\section*{Exchange couplings from high-temperature data}

\subsection*{The problem}

A model magnetic insulator has one electron on each of the $N$ sites of a triangular lattice. Every site has two neighbours along a chain, reached with hopping amplitude $t$, and four on the adjacent chains, reached with amplitude $t'$. The Hubbard Hamiltonian is
\begin{equation}
H_{\mathrm{Hub}}=-\sum_{\langle ij\rangle,\sigma}t_{ij}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow},
\end{equation}
with real amplitudes and each bond counted once. Energies are divided by $k_B$ and quoted in kelvin, $\beta=1/T$, and the entropy per site $s$ is in units of $k_B$. A weak magnetic field couples to the spins with an unknown factor $g$.

The following data are made for the exercise, are rounded as data are, and belong to no real compound. The molar spin susceptibility $\chi$ is in the SI convention.

\begin{center}
\begin{tabular}{cccc}
reading $k$ & $T_k$ (K) & $\chi_k$ (cm$^3$/mol) & use\\
\hline
1 & 20 & 0.2268 & inversion\\
2 & 100 & 0.05253 & inversion\\
3 & 15 & 0.2852 & check\\
4 & 40 & 0.1241 & check
\end{tabular}
\end{center}

Each susceptibility has an independent relative standard error $\epsilon=0.2\,\%$. The magnetic molar heat capacity at $T_0=20$ K is $c_{\mathrm{mag}}=0.094$ J/(mol K), with an independent relative standard error $\eta=5\,\%$. The temperatures are taken as free of error. We want $g$, the exchange couplings, their errors, and whatever follows about $t$, $t'$ and $U$. Answer each question before reading on.

\subsection*{Infinite repulsion}

\paragraph{Predict.} \emph{If double occupation is forbidden, how does the kinetic energy depend on the filling $n$? Could $U=\infty$ account for the table?}

For this step take any filling, and equal amplitudes $t$ to $z$ neighbours. At $t=0$ and chemical potential $\mu$, a site has the partition function $1+2e^{\beta\mu}$ and the occupation $n_0=2e^{\beta\mu}/(1+2e^{\beta\mu})$. The hopping term $H_t$, restricted to states without double occupation, commutes with the electron number. The grand partition function is therefore $\Xi=\Xi_0\langle e^{-\beta H_t}\rangle_0$, where the subscript refers to $t=0$.

One hop changes the occupations, so $\langle H_t\rangle_0=0$. Two hops restore them if the second undoes the first. This needs a bond with one end occupied and the other empty, which has probability $2n_0(1-n_0)$. With $Nz/2$ bonds, $\langle H_t^2\rangle_0=Nzt^2n_0(1-n_0)$, and for $|t|\ll T$
\begin{equation}
\frac{\ln\Xi}{N}=\ln\left(1+2e^{\mu/T}\right)+\frac z2\left(\frac tT\right)^2n_0(1-n_0)+O(t^3/T^3).
\end{equation}
The kinetic energy per site is minus the derivative with respect to $\beta$ at fixed $\beta\mu$. Since $n=n_0+O(t^2/T^2)$, its leading term is
\begin{equation}\label{eq:kin}
E_{\mathrm{kin}}=-\frac{zt^2\,n(1-n)}{T}.
\end{equation}
It vanishes at $n=1$. There no site is empty, so $H_t$ annihilates every state, the spins are free, and Curie's law makes $\chi T$ constant. In the table $\chi T$ rises by 16\,\% from reading 1 to reading 2, far beyond the errors. The data require a finite $U$.

\subsection*{Finite repulsion}

\paragraph{Predict.} \emph{Which gains energy from hopping on a bond, the singlet or the triplet?}

The triplet cannot hop, by the Pauli principle, and stays at zero energy. The singlet couples to the symmetric doubly occupied state, of energy $U$, with a matrix element of magnitude $2|t|$. The lower eigenvalue of this two-level problem is $(U-\sqrt{U^2+16t^2})/2$, which is $-4t^2/U$ to second order. At this order each virtual hop is undone on its own bond, so the bonds contribute additively. The operator $X_{ij}=\mathbf S_i\cdot\mathbf S_j$ is $1/4$ in the triplet and $-3/4$ in the singlet. For $n=1$, $|t_{ij}|\ll U$ and $T\ll U$ we obtain, up to a constant,
\begin{equation}\label{eq:heis}
H=\sum_{\langle ij\rangle}J_{ij}X_{ij},\qquad J_{ij}=\frac{4t_{ij}^2}{U}.
\end{equation}
Call the chain coupling $J$ and the interchain coupling $J'$, and define
\begin{equation}\label{eq:sums}
K_1=\sum_jJ_{ij}=2J+4J',\qquad K_2=\sum_jJ_{ij}^2=2J^2+4J'^2 .
\end{equation}

\paragraph{Predict.} \emph{For $J_{ij}\ll T$, which of these sums gives the first correction to the entropy, and which the first correction to Curie's law?}

Let $\langle\cdots\rangle$ be the trace over spin states divided by $2^N$, so that $Z=2^N\langle e^{-\beta H}\rangle$. A product in which some site occurs just once averages to zero, and $\langle S_i^aS_j^b\rangle=\delta_{ij}\delta_{ab}/4$. The two eigenvalues of $X_{ij}$ imply $X_{ij}^2=3/16-X_{ij}/2$. Hence $\langle H\rangle=0$ and $\langle H^2\rangle=(N/2)(3/16)K_2$, which gives $\ln Z/N=\ln2+3\beta^2K_2/64$ through second order. From $s=(1-\beta\,\partial_\beta)\ln Z/N$ and $c_{\mathrm{mag}}=RT\,ds/dT$, with $R$ the gas constant,
\begin{equation}\label{eq:entropy}
s=\ln2-\frac{3K_2}{64T^2},\qquad \frac{c_{\mathrm{mag}}}{R}=\frac{3K_2}{32T^2}.
\end{equation}

The total $S^z$ commutes with $H$, so the zero-field susceptibility is a sum of thermal correlations:
\begin{equation}\label{eq:curie}
\chi=\frac CT\sum_j4\langle S_i^zS_j^z\rangle_T,\qquad C=\frac{\mu_0N_Ag^2\mu_B^2}{4k_B}.
\end{equation}
The term $j=i$ contributes 1. For $j\ne i$, expand $e^{-\beta H}$. At first order the bond $ij$ supplies $\langle S_i^zS_j^zX_{ij}\rangle=1/16$. At second order the same bond taken twice supplies $\langle S_i^zS_j^zX_{ij}^2\rangle=-1/32$, and a path through a third site $l$ supplies $1/64$ for each of its two orderings. The denominator $\langle e^{-\beta H}\rangle=1+O(\beta^2)$ first matters at third order. Thus
\begin{equation}
4\langle S_i^zS_j^z\rangle_T=-\frac{\beta J_{ij}}{4}+\frac{\beta^2}{16}\Big(\sum_lJ_{il}J_{lj}-J_{ij}^2\Big)+O(\beta^3).
\end{equation}
Summed over $j\neq i$, the paths give $K_1^2-K_2$, because those returning to $i$ are excluded. Therefore
\begin{equation}
\frac{\chi T}{C}=1-\frac{K_1}{4T}+\frac{K_1^2-2K_2}{16T^2}+O(T^{-3}),
\end{equation}
and the reciprocal series, to the same order, is
\begin{equation}\label{eq:cw}
\frac C\chi=T-\theta+\frac AT,\qquad \theta=-\frac{K_1}{4},\qquad A=\frac{K_2}{8}.
\end{equation}
Without the last term this is the Curie--Weiss law $\chi=C/(T-\theta)$. So $K_1$ sets the Curie--Weiss temperature, while $K_2$ sets both the entropy loss and the curvature of $1/\chi$. For $z$ equal bonds and $J\ll T\ll U$ the results reduce to
\begin{equation}
s=\ln2-\frac{3zJ^2}{64T^2},\qquad \theta=-\frac{zJ}{4}=-\frac{zt^2}{U}.
\end{equation}
The premise of the inversion is that the data obey \eqref{eq:entropy} and \eqref{eq:cw} with the series cut off as written.

\subsection*{Inverting the data}

The heat capacity gives $A$ directly:
\begin{equation}\label{eq:A}
A=\frac{4T_0^2\,c_{\mathrm{mag}}}{3R}=6.03\ \mathrm{K}^2 .
\end{equation}
By \eqref{eq:entropy}, the entropy at $T_0$ lies below $\ln2$ by $c_{\mathrm{mag}}/2R$, which is 0.82\,\% of $\ln 2$.

\paragraph{Predict.} \emph{A straight line through $1/\chi_1$ and $1/\chi_2$ reaches zero at a temperature $\theta_0$. Does $|\theta_0|$ overestimate or underestimate $|\theta|$?}

Write $L_k=T_k-\theta+A/T_k$, so that $C=\chi_1L_1=\chi_2L_2$. The second equality is linear in $\theta$, with the solution
\begin{equation}\label{eq:theta}
\theta=\theta_0+wA,\qquad \theta_0=\frac{\chi_1T_1-\chi_2T_2}{\chi_1-\chi_2},\qquad w=\frac{\chi_1/T_1-\chi_2/T_2}{\chi_1-\chi_2}.
\end{equation}
Here $w>0$, because $\chi_1>\chi_2$ and $T_1<T_2$. Since $\theta$ is negative, the straight line overestimates its magnitude. The numbers are $\theta_0=-4.11$ K and $wA=0.37$ K, so $\theta=-3.74$ K. Then $C=5.453$ cm$^3$\,K/mol, and \eqref{eq:curie} gives $g=2.151$.

Readings 3 and 4 differ from the prediction of \eqref{eq:cw} by $0.12\,\%$ and $-0.11\,\%$, both within $\epsilon$. They differ from the straight-line prediction by $-0.32\,\%$ and $0.10\,\%$, both within $2\epsilon$. A line can thus pass close to all four readings while its intercept is off by 10\,\%.

\paragraph{Predict.} \emph{Do $\theta$ and $A$ determine $J$ and $J'$ uniquely?}

Put $\Delta=J-J'$. Equation \eqref{eq:sums} implies $K_2-K_1^2/6=4\Delta^2/3$, and so
\begin{equation}\label{eq:inv}
\Delta=\pm\sqrt{6A-2\theta^2},\qquad J=-\frac{2\theta}{3}+\frac{2\Delta}{3},\qquad J'=-\frac{2\theta}{3}-\frac{\Delta}{3}.
\end{equation}
A real solution requires $A\ge\theta^2/3$, and equality means $J=J'$. The data give $\Delta^2=8.2$ K$^2$, so there are two solutions. One has strong chains and the other has strong interchain bonds. Both have positive couplings, as \eqref{eq:heis} demands. They share $K_1$ and $K_2$, so no further data interpreted through \eqref{eq:entropy} and \eqref{eq:cw} can separate them.

\subsection*{How the errors carry through}

\paragraph{Predict.} \emph{If a wrong sample mass multiplies both susceptibilities by one factor, with $A$ held fixed, which of $\theta$ and $g$ changes?}

Let $e_k=\delta\chi_k/\chi_k$ and work to first order in the errors. Varying $C=\chi_kL_k$ gives
\begin{equation}
\frac{\delta C}{C}=e_k+\frac{\delta A/T_k-\delta\theta}{L_k},\qquad k=1,2 .
\end{equation}
Eliminating first $\delta C$ and then $\delta\theta$, and using $C\propto g^2$, we find
\begin{equation}\label{eq:dtheta}
\delta\theta=G\,(e_1-e_2)+w\,\delta A,\qquad G=\frac{L_1L_2}{L_2-L_1},
\end{equation}
\begin{equation}\label{eq:dg}
\frac{\delta g}{g}=\frac{L_2e_2-L_1e_1-(1/T_1-1/T_2)\,\delta A}{2(L_2-L_1)} .
\end{equation}
A common factor, $e_1=e_2$, leaves $\theta$ unchanged and shifts $g$ by half the relative error. Independent errors reach $\theta$ through the factor $G=31.3$ K. This factor exceeds $L_1$ and diverges as the two temperatures approach each other.

The errors of $\theta$ and $A$ are correlated through $w$, so variances must be added in the independent variables $e_1$, $e_2$ and $\delta A$. By \eqref{eq:A}, the standard error of $A$ is $\eta A$. Any quantity $Y$ with $\delta Y=p\,\delta\theta+q\,\delta A$ then has the variance
\begin{equation}\label{eq:var}
\sigma_Y^2=2(pG\epsilon)^2+\big[(pw+q)\,\eta A\big]^2 .
\end{equation}
With $p=1$ and $q=0$, the susceptibilities contribute 0.088 K to the error of $\theta$ and the heat capacity 0.019 K. Adding these in quadrature, and likewise the three terms of \eqref{eq:dg}, gives
\begin{equation}
\theta=(-3.74\pm0.09)\ \mathrm{K},\qquad g=2.151\pm0.003.
\end{equation}
The shift $wA$ that the straight line misses amounts to 4.1 standard errors.

\paragraph{Predict.} \emph{Are $J$ and $J'$ easier or harder to determine when they are nearly equal?}

Differentiating \eqref{eq:inv} gives $\delta\Delta=(3\,\delta A-2\theta\,\delta\theta)/\Delta$, and hence
\begin{equation}\label{eq:dJ}
\delta J=-\frac23\left(1+\frac{2\theta}{\Delta}\right)\delta\theta+\frac{2\,\delta A}{\Delta},\qquad
\delta J'=-\frac23\left(1-\frac{\theta}{\Delta}\right)\delta\theta-\frac{\delta A}{\Delta}.
\end{equation}
They are harder to determine: the coefficients grow as $1/|\Delta|$, because the data fix $\Delta^2$. Linearising the square root presupposes that the error of $\Delta^2$ is small compared with $\Delta^2$. With $p=-4\theta$ and $q=6$, that error is 2.5 K$^2$, so $\Delta^2$ lies 3.3 standard errors from the isotropic value zero. Inserting the coefficients of \eqref{eq:dJ} in \eqref{eq:var} yields the couplings with their first-order errors.

\begin{center}
\begin{tabular}{ccc}
solution & $J$ (K) & $J'$ (K)\\
\hline
$\Delta>0$ & $4.40\pm0.25$ & $1.54\pm0.19$\\
$\Delta<0$ & $0.58\pm0.33$ & $3.45\pm0.11$
\end{tabular}
\end{center}

The heat capacity, the lesser source of error for $\theta$, is the greater source for $J$ in both solutions.

How far would the couplings move if the heat capacity at $T_0=20$ K had been read differently? The plot shows both solutions of \eqref{eq:inv} against $c_{\mathrm{mag}}$, with $\chi_1$ and $\chi_2$ held fixed and with vertical lines at the reading of 0.094 J/(mol K) and one standard error to either side. The curves steepen as $c_{\mathrm{mag}}$ falls and meet with infinite slope at the isotropic point $J=J'$, at 0.076 J/(mol K), below which there is no real solution.

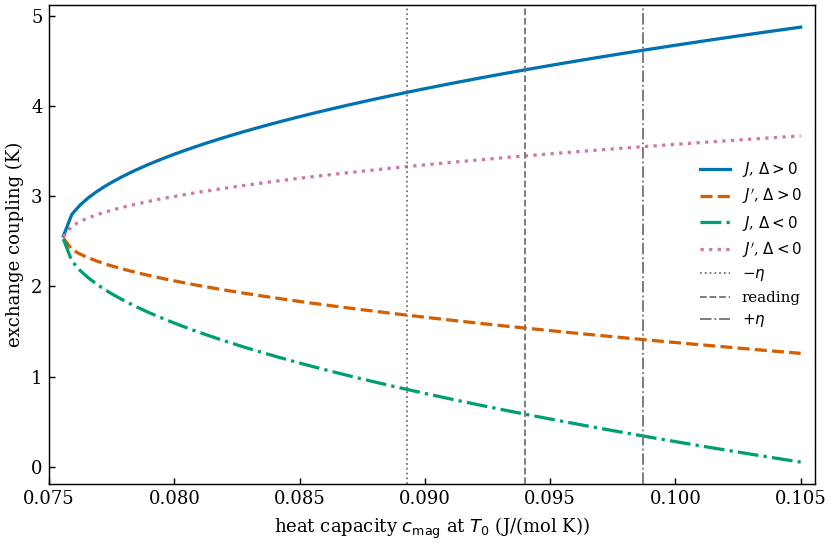

The inferred couplings also fix the first term omitted from the heat capacity. In $\langle H^3\rangle$ the surviving products are one bond taken three times, with $\langle X_{ij}^3\rangle=-3/32$, and the three bonds of a triangle, with $3/64$ for each of six orderings. Per site there are one chain bond, two interchain bonds and two triangles, so
\begin{equation}
m_3=\frac{\langle H^3\rangle}{N}=-\frac{3}{32}\left(J^3+2J'^3\right)+\frac{9}{16}JJ'^2 .
\end{equation}
This adds $-\beta^3m_3/6$ to $\ln Z/N$ and $-m_3/T^3$ to $c_{\mathrm{mag}}/R$. At $T_0$ it is 3.1\,\% of the retained term for $\Delta>0$ and 4.2\,\% for $\Delta<0$, in both cases less than $\eta$.

\subsection*{Back to the Hubbard parameters}

\paragraph{Predict.} \emph{Can these data give $t$ and $U$ separately?}

They cannot. Multiplying both amplitudes by $\lambda$ and $U$ by $\lambda^2$ leaves \eqref{eq:heis} unchanged. The ratio $r=|t'/t|=\sqrt{J'/J}$ is independent of $U$, and its error follows from $\delta r/r=(\delta J'/J'-\delta J/J)/2$ with \eqref{eq:dJ} and \eqref{eq:var}. For $\Delta>0$ the result is $r=0.59\pm0.05$.

With an assumed repulsion $k_BU=4$ eV, the same solution of the model has $|t|=\sqrt{JU}/2=226$ K. Then $U/|t|=205$, and $U/T=464$ at the highest temperature, in accord with the premises of \eqref{eq:heis}. This $|t|$ exceeds every temperature in the table, so the premise $|t|\ll T$ of \eqref{eq:kin} is not met. The spin series does not use that premise: its expansion parameter is $J/T$, which is at most 0.22 for the readings inverted.